# Largest unambiguous tuning range of an electrostatic Fabry-Perot filter

**The statement.** A Fabry-Perot filter has the rest gap $g_0$ and works in order $m$, so its rest wavelength is $\lambda_0=2g_0/m$. The optical gap is also the actuation gap. Voltage shortens the gap and tunes the filter from $\lambda_0$ down to $\lambda_0(1-\sigma)$. The fractional range $\sigma$ is bounded by

$$\sigma<\sigma_{\sup}=\min\left(\frac13,\ \frac1{m+1}\right),$$

and every $\sigma$ below this bound can be reached. The comments below supply the steps, each under the line that it explains.

**"Under the usual assumptions."** They are these.

1. *Optics.* Two plane parallel mirrors enclose a vacuum gap $g$, and light falls on them at normal incidence. Seen from inside the gap, their amplitude reflection coefficients have the product $r_1r_2=\rho$, real, with $0<\rho<1$. Both $\rho$ and the transmission product $|t_1t_2|$ are independent of wavelength.
2. *Electrostatics.* The electrodes lie in the mirror planes, have area $A$ and carry a uniform field between them.
3. *Mechanics.* One mirror is fixed. The other moves parallel to itself on a linear spring of stiffness $k$. The displacement $x$ counts positive towards the fixed mirror, so $g=g_0-x$. Spring force and electrostatic force are the two forces in the model.
4. *Drive.* An ideal source holds the voltage $V$ and raises it slowly from zero. An operating point must be a minimum of the potential energy.
5. *Unambiguity.* The filter serves the closed band from $\lambda_0(1-\sigma)$ to $\lambda_0$, and light outside this band is blocked. At every gap used, the band must contain one transmission maximum, that of order $m$. A maximum counts by the position of its centre.

## Optical comments

**"The resonances lie at $\lambda=2g/m$."** Take the time factor $e^{-i\omega t}$ and the wavenumber $q=2\pi/\lambda$. The directly transmitted wave has crossed the gap once. Each later contribution has made one more round trip, which multiplies it by $\rho e^{2iqg}$. The sum is a geometric series, and it converges because $\rho<1$:

$$t=t_1t_2e^{iqg}\sum_{j=0}^{\infty}\left(\rho e^{2iqg}\right)^j=\frac{t_1t_2e^{iqg}}{1-\rho e^{2iqg}}.$$

The squared modulus of the denominator is

$$1-2\rho\cos(2qg)+\rho^2=(1-\rho)^2+4\rho\sin^2(qg),$$

where $\cos 2a=1-2\sin^2a$ was used. Hence

$$|t|^2=\frac{|t_1t_2|^2}{(1-\rho)^2+4\rho\sin^2(qg)}.$$

The numerator is constant by premise 1, so the maxima lie at $\sin(qg)=0$, that is, at $qg=m\pi$. With $q=2\pi/\lambda$ this gives $\lambda=2g/m$ for $m=1,2,3,\dots$ The value $m=0$ would require $q=0$ and belongs to no finite wavelength.

**"The reflection phases drop out."** They do so through the premise that $r_1r_2$ is positive. Two mirrors that each reverse the sign of the field satisfy it, since the two signs cancel in the product. With $r_1r_2=\rho e^{i\varphi}$ and a constant phase $0<\varphi<2\pi$, the condition would read $qg+\varphi/2=m\pi$, so that $\lambda=2g/(m-\varphi/2\pi)$. At fixed order $\lambda$ would still be proportional to $g$, but with a factor other than $2/m$.

**"Fractional tuning equals fractional travel."** Let $s=x/g_0$ be the travel as a fraction of the rest gap. At fixed order $m$,

$$\lambda_m(s)=\frac{2g_0(1-s)}{m}=\lambda_0(1-s),\qquad \frac{\lambda_0-\lambda_m(s)}{\lambda_0}=s.$$

The order number has cancelled. A limit on travel is therefore the same limit on fractional tuning in every order. This step uses the premise that the moving mirror changes the same gap that the electrodes span.

## Electromechanical comments

**"The force follows from the energy."** The capacitance is $C=\varepsilon_0A/(g_0-x)$. At fixed voltage the source takes part in the energy balance. The field stores $\tfrac12CV^2$, while the source has delivered the charge $CV$ at voltage $V$ and so has lost the energy $CV^2$. Their sum is $-\tfrac12CV^2$ up to a constant. With the spring energy added, the potential energy is

$$\Pi(x)=\frac12kx^2-\frac{\varepsilon_0AV^2}{2(g_0-x)}.$$

The electrostatic force, the negative derivative of the second term, is $+\varepsilon_0AV^2/[2(g_0-x)^2]$. It closes the gap for either sign of $V$. Voltage therefore tunes the filter to wavelengths below $\lambda_0$.

**"The source matters for stability."** At fixed charge $Q$ the field energy is $Q^2(g_0-x)/(2\varepsilon_0A)$, and the force is $Q^2/(2\varepsilon_0A)$. With $Q=CV$ this has the same value as before, but it does not change with $x$. At fixed voltage the force grows as the gap closes. The limit of one third derived next thus rests on premise 4.

**"Equilibrium is lost at one third of the gap."** Divide the energy by $kg_0^2$ and set

$$u(s)=\frac{s^2}{2}-\frac{\beta}{1-s},\qquad \beta=\frac{\varepsilon_0AV^2}{2kg_0^3}.$$

The first derivative is

$$u'(s)=s-\frac{\beta}{(1-s)^2}.$$

Equilibrium, $u'=0$, requires

$$\beta=s(1-s)^2.$$

The second derivative is $u''=1-2\beta/(1-s)^3$. It has to be taken at fixed $\beta$, because the source holds the voltage while the mirror is displaced. After differentiation the equilibrium value of $\beta$ may be inserted:

$$u''=1-\frac{2s}{1-s}=\frac{1-3s}{1-s}.$$

For $0\le s<1$ the denominator is positive, so $u''$ is positive for $s<1/3$ and negative for $s>1/3$. The equilibria of the first group are minima, those of the second are maxima.

**"The point one third itself."** There $\beta=4/27$ and $u''=0$, so the third derivative decides:

$$u'''=-\frac{6\beta}{(1-s)^4}=-\frac92.$$

A point with $u'=u''=0$ and $u'''\neq0$ is an inflection and no minimum. The usable travel is therefore the half-open interval $0\le s<1/3$.

**"All smaller travels are reachable."** The slope of the equilibrium curve is

$$\frac{d\beta}{ds}=(1-s)^2-2s(1-s)=(1-s)(1-3s),$$

which is positive for $0\le s<1/3$. As $\beta$ rises from 0 towards $4/27$, the minimum moves continuously and monotonically from $s=0$ towards $s=1/3$. A slow voltage ramp passes through every travel in between. Setting $\beta=4/27$ gives the pull-in voltage:

$$V_{\mathrm{PI}}=\sqrt{\frac{8kg_0^3}{27\,\varepsilon_0A}}.$$

## Comments on the overlap of orders

**"The next order must stay out of the band."** Write the maximum of any order $n$ in terms of the rest wavelength of the working order:

$$\lambda_n(s)=\frac{m}{n}\,\lambda_0(1-s),\qquad 0\le s\le\sigma.$$

Consider first the orders $n\ge m+1$. They lie below $\lambda_m(s)$ and hence below the upper band edge, so they can offend by lying above the lower edge. Their longest wavelength belongs to the smallest $n$ and the smallest $s$. It is the wavelength of order $m+1$ at rest, $m\lambda_0/(m+1)$. All these orders stay outside the band if and only if

$$\frac{m}{m+1}<1-\sigma\quad\Longleftrightarrow\quad\sigma<\frac1{m+1}.$$

The conflict begins at zero voltage. The filter is then set to $\lambda_0$, and order $m+1$ transmits the light at the short end of the band.

**"What about the order below?"** For $m\ge2$ the orders $n\le m-1$ lie above $\lambda_m(s)$ and hence above the lower edge. They can enter the band through its upper edge. Their shortest wavelength belongs to $n=m-1$ and $s=\sigma$, the closed end of the travel. They stay outside if and only if

$$\frac{m}{m-1}(1-\sigma)>1\quad\Longleftrightarrow\quad\sigma<\frac1m.$$

Since $1/(m+1)<1/m$, this condition is met whenever the previous one is. For $m=1$ there is no lower order to consider. In all cases order $m+1$ sets the overlap limit.

**"The range is one free spectral range."** The phrase needs a variable and a direction. At a fixed gap, the wavelength distance from order $m$ to its shorter neighbour is

$$\frac{2g}{m}-\frac{2g}{m+1}=\frac{2g}{m(m+1)}=\frac{\lambda_m}{m+1}.$$

The distance to the longer neighbour is $\lambda_m/(m-1)$. In frequency, with $\nu_m=mc/(2g)$, the spacing is $c/(2g)=\nu_m/m$. The three fractions $1/(m+1)$, $1/(m-1)$ and $1/m$ differ, and the first is the one that bounds tuning downward from $\lambda_0$. Using $1/m$ instead would place the meeting point with pull-in at order 3 rather than order 2.

**"Unambiguous in which sense?"** One may fix the gap and ask which wavelengths pass, or fix a wavelength and ask at which gaps it passes. Both questions concern pairs $(g,\lambda)$ with $2g=n\lambda$, where $g$ lies in the travel range and $\lambda$ in the band. Premise 5 excludes every such pair with $n\ne m$. It then follows that each wavelength in the band passes at one gap of the range, $g=m\lambda/2$. Conversely, a pair with $n\neq m$ would give its wavelength a second gap. The two readings lead to the same bound.

## Comments on the combined bound

**"Take the smaller limit."** Stability requires $\sigma<1/3$, and freedom from overlap requires $\sigma<1/(m+1)$. If both hold, all premises are met. If either fails, the range contains an unusable travel or the band contains a foreign maximum. This proves the bound and shows that it is a supremum: the range can come as close to it as desired but cannot equal it.

| Order $m$ | Pull-in limit | Overlap limit | $\sigma_{\sup}$ | Set by |
|---|---|---|---|---|
| 1 | 1/3 | 1/2 | 1/3 | pull-in |
| 2 | 1/3 | 1/3 | 1/3 | both |
| 3 | 1/3 | 1/4 | 1/4 | overlap |
| 4 | 1/3 | 1/5 | 1/5 | overlap |

The limits agree when $m+1=3$, that is, at $m=2$. For every $m\ge3$ the denominator $m+1$ exceeds 3, and overlap sets the bound.

**"Could a bias voltage win more range?"** Let the used travel run from $a$ to $b$, with $0\le a<b<1/3$. The band then runs from $\lambda_0(1-b)$ to $\lambda_0(1-a)$. Order $m+1$ is at its longest wavelength at travel $a$, and it must stay below the band:

$$\frac{m}{m+1}(1-a)<1-b.$$

Rearranged, this reads

$$b-a<(1-a)-\frac{m}{m+1}(1-a)=\frac{1-a}{m+1}\le\frac1{m+1}.$$

Stability gives in addition $b-a<1/3-a\le1/3$. Measured in units of $\lambda_0$, a biased start cannot exceed the bound found for a start at rest.

**"Compare travels, not voltages."** The travel $s=1/(m+1)$ is an equilibrium at the voltage given by

$$\frac{V^2}{V_{\mathrm{PI}}^2}=\frac{s(1-s)^2}{4/27}=\frac{27m^2}{4(m+1)^3}.$$

For $m=2$ the ratio is 1, as the meeting of the two limits demands. For $m=3$ it gives $V/V_{\mathrm{PI}}=$ 0.974, a stable point at which overlap sets in. For $m=1$ it gives $V/V_{\mathrm{PI}}=$ 0.919, also below 1, which could suggest that overlap comes before pull-in. But this equilibrium has $s=1/2$, where $u''<0$. The voltage ramp from rest never takes the filter there along stable equilibria, and the limit for $m=1$ remains $1/3$.

**"Order 1 and order 2 have the same range, but at different voltages."** With $g_0=m\lambda_0/2$ the pull-in voltage becomes

$$V_{\mathrm{PI}}=\sqrt{\frac{k(m\lambda_0)^3}{27\,\varepsilon_0A}}.$$

At equal $\lambda_0$, $k$ and $A$, the step from order 1 to order 2 multiplies it by $2^{3/2}$, while $\sigma_{\sup}$ stays at $1/3$.

## Numerical illustration: a second-order telecom filter

The model filter has $m=2$ and the rest wavelength 1550 nm. Its rest gap is $g_0=m\lambda_0/2=$ 1550 nm, equal to the rest wavelength because $m=2$. The spring stiffness is assumed to be 10 N/m, and the electrodes are assumed to be squares with sides of 0.01 cm.

The bound $\sigma_{\sup}=1/3$ corresponds to a tuning range of 516.7 nm, with its lower end at 1033.3 nm. At rest, the third-order maximum lies at $2g_0/3=$ 1033.3 nm, the same wavelength. Pull-in and order overlap thus meet at this end, which the usable band may approach but not include. The pull-in voltage of the model is 11.2 V.

The wavelengths of the transmission maxima of orders 1 to 3 are plotted against the travel fraction $s$, for the fixed rest gap of 1550 nm. The second-order line starts at $\lambda_0$ and reaches the lower limit of the band at the pull-in travel $s=1/3$, the same wavelength at which the third-order line starts at rest. The first-order line stays above $\lambda_0$ throughout the stable travel.

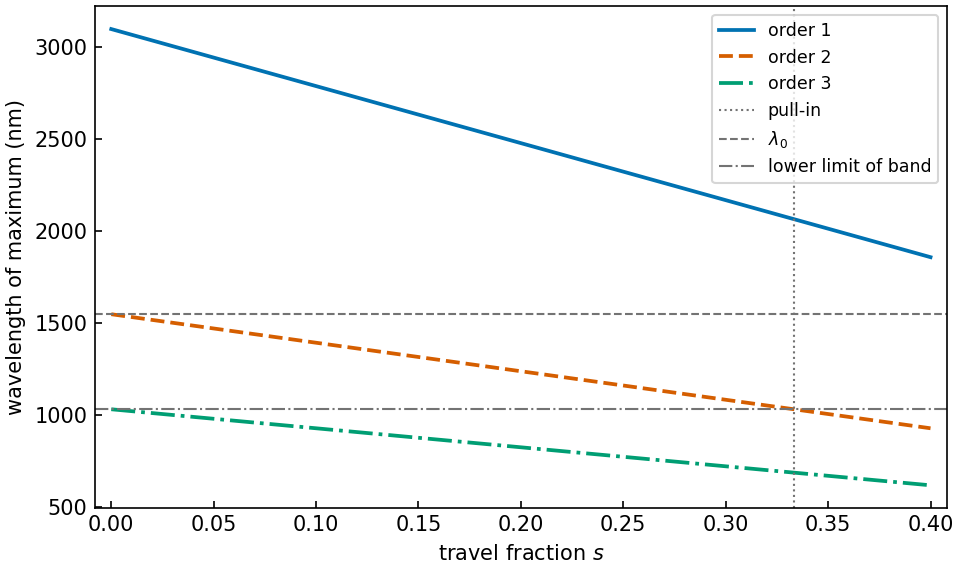

Now tune the filter to 1500 nm. The required travel fraction is $s=1-\lambda/\lambda_0=$ 0.0323, and the gap is 1500 nm. The equilibrium condition gives the voltage

$$V=\sqrt{\frac{2kg_0^3\,s(1-s)^2}{\varepsilon_0A}},$$

which is 5.04 V and lies below pull-in. At this gap the first-order maximum is at 3000 nm and the third-order maximum at 1000 nm. The first lies above the rest wavelength and the second below the lower end of the limiting range, so the second-order maximum is the one inside the band.